\section*{Incubation-free rotation under a strong transverse spin torque}

\paragraph{Premises and signs.}
The magnetic element is a macrospin, a unit vector $\mathbf m(t)$ that stands for the direction of a uniform magnetisation. The axis $\hat{\mathbf z}$ is the film normal, $\boldsymbol\sigma=\hat{\mathbf y}$ is the spin polarisation, and $\hat{\mathbf x}=\hat{\mathbf y}\times\hat{\mathbf z}$. The gyromagnetic ratio is $\gamma=g\mu_B/\hbar>0$. The perpendicular anisotropy field is $H_k m_z\hat{\mathbf z}$, where $H_k>0$ is the net value with the demagnetising field included. The damping-like torque has the strength $H_{DL}>0$, and the Gilbert damping is $\alpha\ge 0$. There is no applied field and no thermal field. The field-like torque is zero until the comment that restores it. With
\begin{equation}
\omega=\gamma\mu_0H_{DL},\qquad \omega_k=\gamma\mu_0H_k ,
\label{eq:rates}
\end{equation}
the equation of motion is
\begin{equation}
\dot{\mathbf m}=\mathbf T+\alpha\,\mathbf m\times\dot{\mathbf m},\qquad
\mathbf T=-\omega_k m_z\,\mathbf m\times\hat{\mathbf z}-\omega\,\mathbf m\times(\mathbf m\times\boldsymbol\sigma).
\label{eq:llg}
\end{equation}
The torque is switched on at $t=0$, when $\mathbf m=\hat{\mathbf z}$, and $H_{DL}$ is constant from then on. The quantity followed is the projection $p=\mathbf m\cdot\boldsymbol\sigma=m_y$. The statement to be proved is
\begin{equation}
p(t)\to\tanh(\Omega t),\qquad \Omega=\frac{\gamma\mu_0H_{DL}}{1+\alpha^2},
\qquad\text{as } \frac{H_k}{H_{DL}}\to 0 \text{ at fixed } \Omega t .
\label{eq:claim}
\end{equation}
For $\alpha\to0$ the rate becomes $\gamma\mu_0H_{DL}$.

\paragraph{Beside ``the torque pulls $\mathbf m$ towards $\boldsymbol\sigma$''.}
The rule $\mathbf a\times(\mathbf b\times\mathbf c)=\mathbf b(\mathbf a\cdot\mathbf c)-\mathbf c(\mathbf a\cdot\mathbf b)$ and $|\mathbf m|=1$ give
\begin{equation}
-\mathbf m\times(\mathbf m\times\boldsymbol\sigma)=\boldsymbol\sigma-p\,\mathbf m .
\label{eq:dl}
\end{equation}
This is the part of $\boldsymbol\sigma$ perpendicular to $\mathbf m$, and its length is $\sqrt{1-p^2}$. At the start $p=0$, so the length is 1, its largest value. The anisotropy torque vanishes there, because $\mathbf m$ is parallel to $\hat{\mathbf z}$. The initial state is therefore an equilibrium of the anisotropy but not of the driven element.

\paragraph{Beside ``solve for $\dot{\mathbf m}$''.}
The derivative stands on both sides of \eqref{eq:llg}. Every term on the right is perpendicular to $\mathbf m$, so $\mathbf m\cdot\dot{\mathbf m}=0$ and the length of $\mathbf m$ is conserved. Taking the cross product of $\mathbf m$ with \eqref{eq:llg} gives
\begin{equation}
\mathbf m\times\dot{\mathbf m}
=\mathbf m\times\mathbf T+\alpha\,\mathbf m\times(\mathbf m\times\dot{\mathbf m})
=\mathbf m\times\mathbf T-\alpha\,\dot{\mathbf m}.
\end{equation}
Putting this back into \eqref{eq:llg} and collecting $\dot{\mathbf m}$ on the left yields the explicit form
\begin{equation}
(1+\alpha^2)\,\dot{\mathbf m}=\mathbf T+\alpha\,\mathbf m\times\mathbf T .
\label{eq:explicit}
\end{equation}
This is the origin of the factor $1+\alpha^2$ in \eqref{eq:claim}.

\paragraph{Beside ``project on the spin polarisation''.}
Four contributions to the $y$ component of \eqref{eq:explicit} have to be collected.

First, the damping-like part of $\mathbf T$ is $\omega(\boldsymbol\sigma-p\mathbf m)$ and contributes $\omega(1-p^2)$.

Second, $\mathbf m\times\hat{\mathbf z}=(m_y,-m_x,0)$, so the anisotropy part of $\mathbf T$ contributes $+\omega_k m_zm_x$.

Third, the damping-like part of $\mathbf m\times\mathbf T$ is $\omega\,\mathbf m\times\boldsymbol\sigma$. It is perpendicular to $\boldsymbol\sigma$ and contributes nothing.

Fourth, the anisotropy part of $\mathbf m\times\mathbf T$ is
\begin{equation}
-\omega_k m_z\,\mathbf m\times(\mathbf m\times\hat{\mathbf z})=\omega_k m_z(\hat{\mathbf z}-m_z\mathbf m),
\end{equation}
whose $y$ component is $-\omega_k m_z^2p$. The sum is
\begin{equation}
(1+\alpha^2)\,\dot p=\omega(1-p^2)+\omega_k\left(m_zm_x-\alpha m_z^2p\right).
\label{eq:pdot}
\end{equation}

\paragraph{Beside ``neglect the anisotropy''.}
The driving term in \eqref{eq:pdot} fades as $p\to1$, so it must be shown that the anisotropy term fades with it. Let $\varphi$ be the azimuth about $\boldsymbol\sigma$, counted from $\hat{\mathbf z}$ towards $\hat{\mathbf x}$:
\begin{equation}
m_z=\sqrt{1-p^2}\,\cos\varphi,\qquad m_x=\sqrt{1-p^2}\,\sin\varphi .
\label{eq:azimuth}
\end{equation}
Both anisotropy terms are quadratic in these components and carry the same factor $1-p^2$ as the drive:
\begin{equation}
(1+\alpha^2)\,\dot p=(1-p^2)\left[\omega+\omega_k f\right],\qquad
f=\cos\varphi\,(\sin\varphi-\alpha p\cos\varphi).
\label{eq:factored}
\end{equation}
Since $|\cos\varphi\sin\varphi|=\tfrac12|\sin2\varphi|\le\tfrac12$ and $|p|\cos^2\varphi\le1$, the bracket is controlled by
\begin{equation}
|f|\le\tfrac12+\alpha .
\label{eq:fbound}
\end{equation}

\paragraph{Beside ``separate the variables''.}
While $|p|<1$, division by $1-p^2$ is allowed, and $d(\operatorname{artanh}p)/dp=1/(1-p^2)$. Equation \eqref{eq:factored} becomes
\begin{equation}
\frac{d}{dt}\operatorname{artanh}p=\Omega\left(1+\frac{H_k}{H_{DL}}f\right).
\label{eq:artanh}
\end{equation}
Integration from $p(0)=0$ with the bound \eqref{eq:fbound} gives
\begin{equation}
\left|\operatorname{artanh}p(t)-\Omega t\right|\le\varepsilon\,\Omega t,\qquad
\varepsilon=\left(\tfrac12+\alpha\right)\frac{H_k}{H_{DL}} .
\label{eq:bracket}
\end{equation}
It remains to exclude that $|p|$ reaches 1. Suppose that it did so first at a finite time $t_1$. Then \eqref{eq:bracket} would hold for all $t<t_1$ and keep $\operatorname{artanh}p$ bounded, whereas $|p|\to1$ makes it diverge. Hence $|p|<1$ at every finite time, and the division was legitimate throughout.

\paragraph{Beside ``$H_{DL}$ much larger than $H_k$''.}
The hyperbolic tangent is increasing, so \eqref{eq:bracket} is equivalent to
\begin{equation}
\tanh[(1-\varepsilon)\Omega t]\le p(t)\le\tanh[(1+\varepsilon)\Omega t].
\label{eq:sandwich}
\end{equation}
At fixed $\Omega t$ both sides tend to $\tanh\Omega t$ as $\varepsilon\to0$. This proves \eqref{eq:claim}. It is thus sufficient that $\varepsilon\ll1$, and \eqref{eq:sandwich} bounds the deviation at any finite ratio.

\paragraph{Beside ``without incubation''.}
At $t=0$ both $p$ and $\varphi$ are zero, so $f=0$ and \eqref{eq:factored} gives $\dot p(0)=\Omega$, whatever the value of $H_k$. The projection leaves zero linearly in time.

Incubation means here that the time to reach a fixed projection diverges as the initial tilt tends to zero. To compare geometries, set $H_k=0$. Then $\dot p=\Omega(1-p^2)$ holds for any direction of $\boldsymbol\sigma$, and a start at $p_0$ with $|p_0|<1$ gives
\begin{equation}
p(t)=\tanh\left(\Omega t+\operatorname{artanh}p_0\right).
\label{eq:general}
\end{equation}
In the transverse geometry a tilt $\delta$ towards $\boldsymbol\sigma$ means $p_0=\sin\delta$. The time to reach $p_1>0$ is $(\operatorname{artanh}p_1-\operatorname{artanh}\sin\delta)/\Omega$, which tends to the finite value $\operatorname{artanh}(p_1)/\Omega$ as $\delta\to0$.

If instead $\mathbf m$ starts at an angle $\theta_0$ from $-\boldsymbol\sigma$, then $p_0=-\cos\theta_0$ and $\operatorname{artanh}p_0=\ln\tan(\theta_0/2)$. The projection crosses zero at
\begin{equation}
t_0=\frac{1}{\Omega}\ln\cot\frac{\theta_0}{2},
\label{eq:incubation}
\end{equation}
which diverges as $\theta_0\to0$. The difference lies in the starting point: $p=-1$ is a fixed point of $\dot p=\Omega(1-p^2)$, while at $p=0$ the rate is largest.

\paragraph{Beside ``rotation'', as distinct from reversal.}
The projection on $\boldsymbol\sigma$ does not tell the sign of $m_z$. For $H_k=0$ the other two components of \eqref{eq:explicit} are
\begin{equation}
\dot m_z=\Omega(-p\,m_z+\alpha m_x),\qquad \dot m_x=\Omega(-p\,m_x-\alpha m_z).
\end{equation}
The combination $q=m_z+i m_x$ obeys $\dot q=-\Omega(p+i\alpha)q$ with $q(0)=1$. Since $\int_0^t\Omega\tanh(\Omega t')\,dt'=\ln\cosh\Omega t$,
\begin{equation}
m_z=\frac{\cos(\alpha\Omega t)}{\cosh\Omega t},\qquad
m_x=-\frac{\sin(\alpha\Omega t)}{\cosh\Omega t}.
\label{eq:others}
\end{equation}
The component $m_z$ stays positive as long as $\alpha\Omega t<\pi/2$. Until then the torque has turned $\mathbf m$ towards the film plane without reversing it.

\paragraph{Beside ``negligible field-like torque''.}
Add $-\omega_F\,\mathbf m\times\boldsymbol\sigma$ to $\mathbf T$, with $\omega_F=\gamma\mu_0H_{FL}$. This term is perpendicular to $\boldsymbol\sigma$ and has no $y$ component. Its product $\alpha\,\mathbf m\times(-\omega_F\,\mathbf m\times\boldsymbol\sigma)=\alpha\omega_F(\boldsymbol\sigma-p\mathbf m)$ contributes $\alpha\omega_F(1-p^2)$. Equation \eqref{eq:factored} therefore keeps its form with
\begin{equation}
\omega\to\omega+\alpha\omega_F .
\end{equation}
For $H_k\to0$ the condition for dropping the field-like torque from $p(t)$ is $\alpha|H_{FL}|\ll H_{DL}$. The azimuth $\varphi$ does respond to $\omega_F$ itself, so \eqref{eq:others} requires $H_{FL}=0$.

\paragraph{Beside ``a pulse of constant height''.}
Let $H_{DL}(t)$ vary in time, with $H_k=0$ and $H_{FL}=0$. The separation of variables is unchanged and gives
\begin{equation}
p(t)=\tanh\left[\frac{\gamma\mu_0}{1+\alpha^2}\int_0^tH_{DL}(t')\,dt'\right].
\label{eq:area}
\end{equation}
The final projection depends on the pulse through its area. A pulse $H_{DL}\sin^2(\pi t/2\tau)$ on $0\le t\le2\tau$ has the full width $\tau$ at half height and the area $H_{DL}\tau$. It ends at the same $p$ as a rectangular pulse of height $H_{DL}$ and length $\tau$.

\paragraph{Numerical illustration: a model element and a pulse of 6 ps.}
The element is modelled as a macrospin with assumed parameters: $g=$ 2, $\mu_0H_{DL}=$ 1 T, $\mu_0H_k=$ 0.05 T and $\alpha=$ 0.1. The pulse is rectangular, the field-like torque is zero, and $\mathbf m$ starts exactly along $\hat{\mathbf z}$. The numbers below belong to this model.

The rate is $\Omega=$ 0.174 ps$^{-1}$, so the pulse has $\Omega t=$ 1.04. The limiting law \eqref{eq:claim} gives the projection
\begin{equation}
p=\tanh\Omega t=\text{0.780}
\end{equation}
at the end of the pulse. With $\varepsilon=$ 0.0300, the bracket \eqref{eq:sandwich} places the projection of the model with its anisotropy between 0.767 and 0.792. For $H_k=0$, equation \eqref{eq:others} gives $m_z=$ 0.623, which is still positive: the pulse has rotated the magnetisation but not reversed it.

For comparison, take the same $\Omega$ with $H_k=0$ and let $\mathbf m$ start at an assumed angle $\theta_0=$ 0.05 rad from $-\boldsymbol\sigma$. Equation \eqref{eq:incubation} then requires 21.2 ps to bring the projection to zero, longer than the pulse. When the pulse ends, the projection in that geometry is −0.990.

The plot below shows $p(t)$ from \eqref{eq:general} for the transverse start and for starts at $\theta_0=$ 0.05 rad and 0.005 rad from $-\boldsymbol\sigma$, with $H_k=0$, the same $\Omega$ and the torque kept on beyond the pulse length. The transverse curve rises at once, while the other two first stay near $p=-1$. The smaller angle delays the zero crossing from 21.2 ps to 34.4 ps.

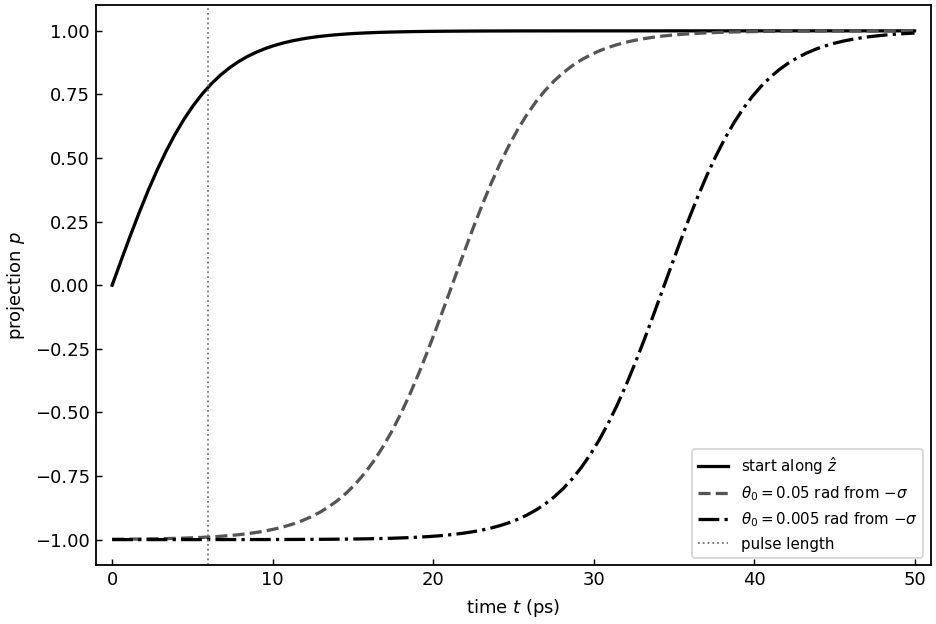

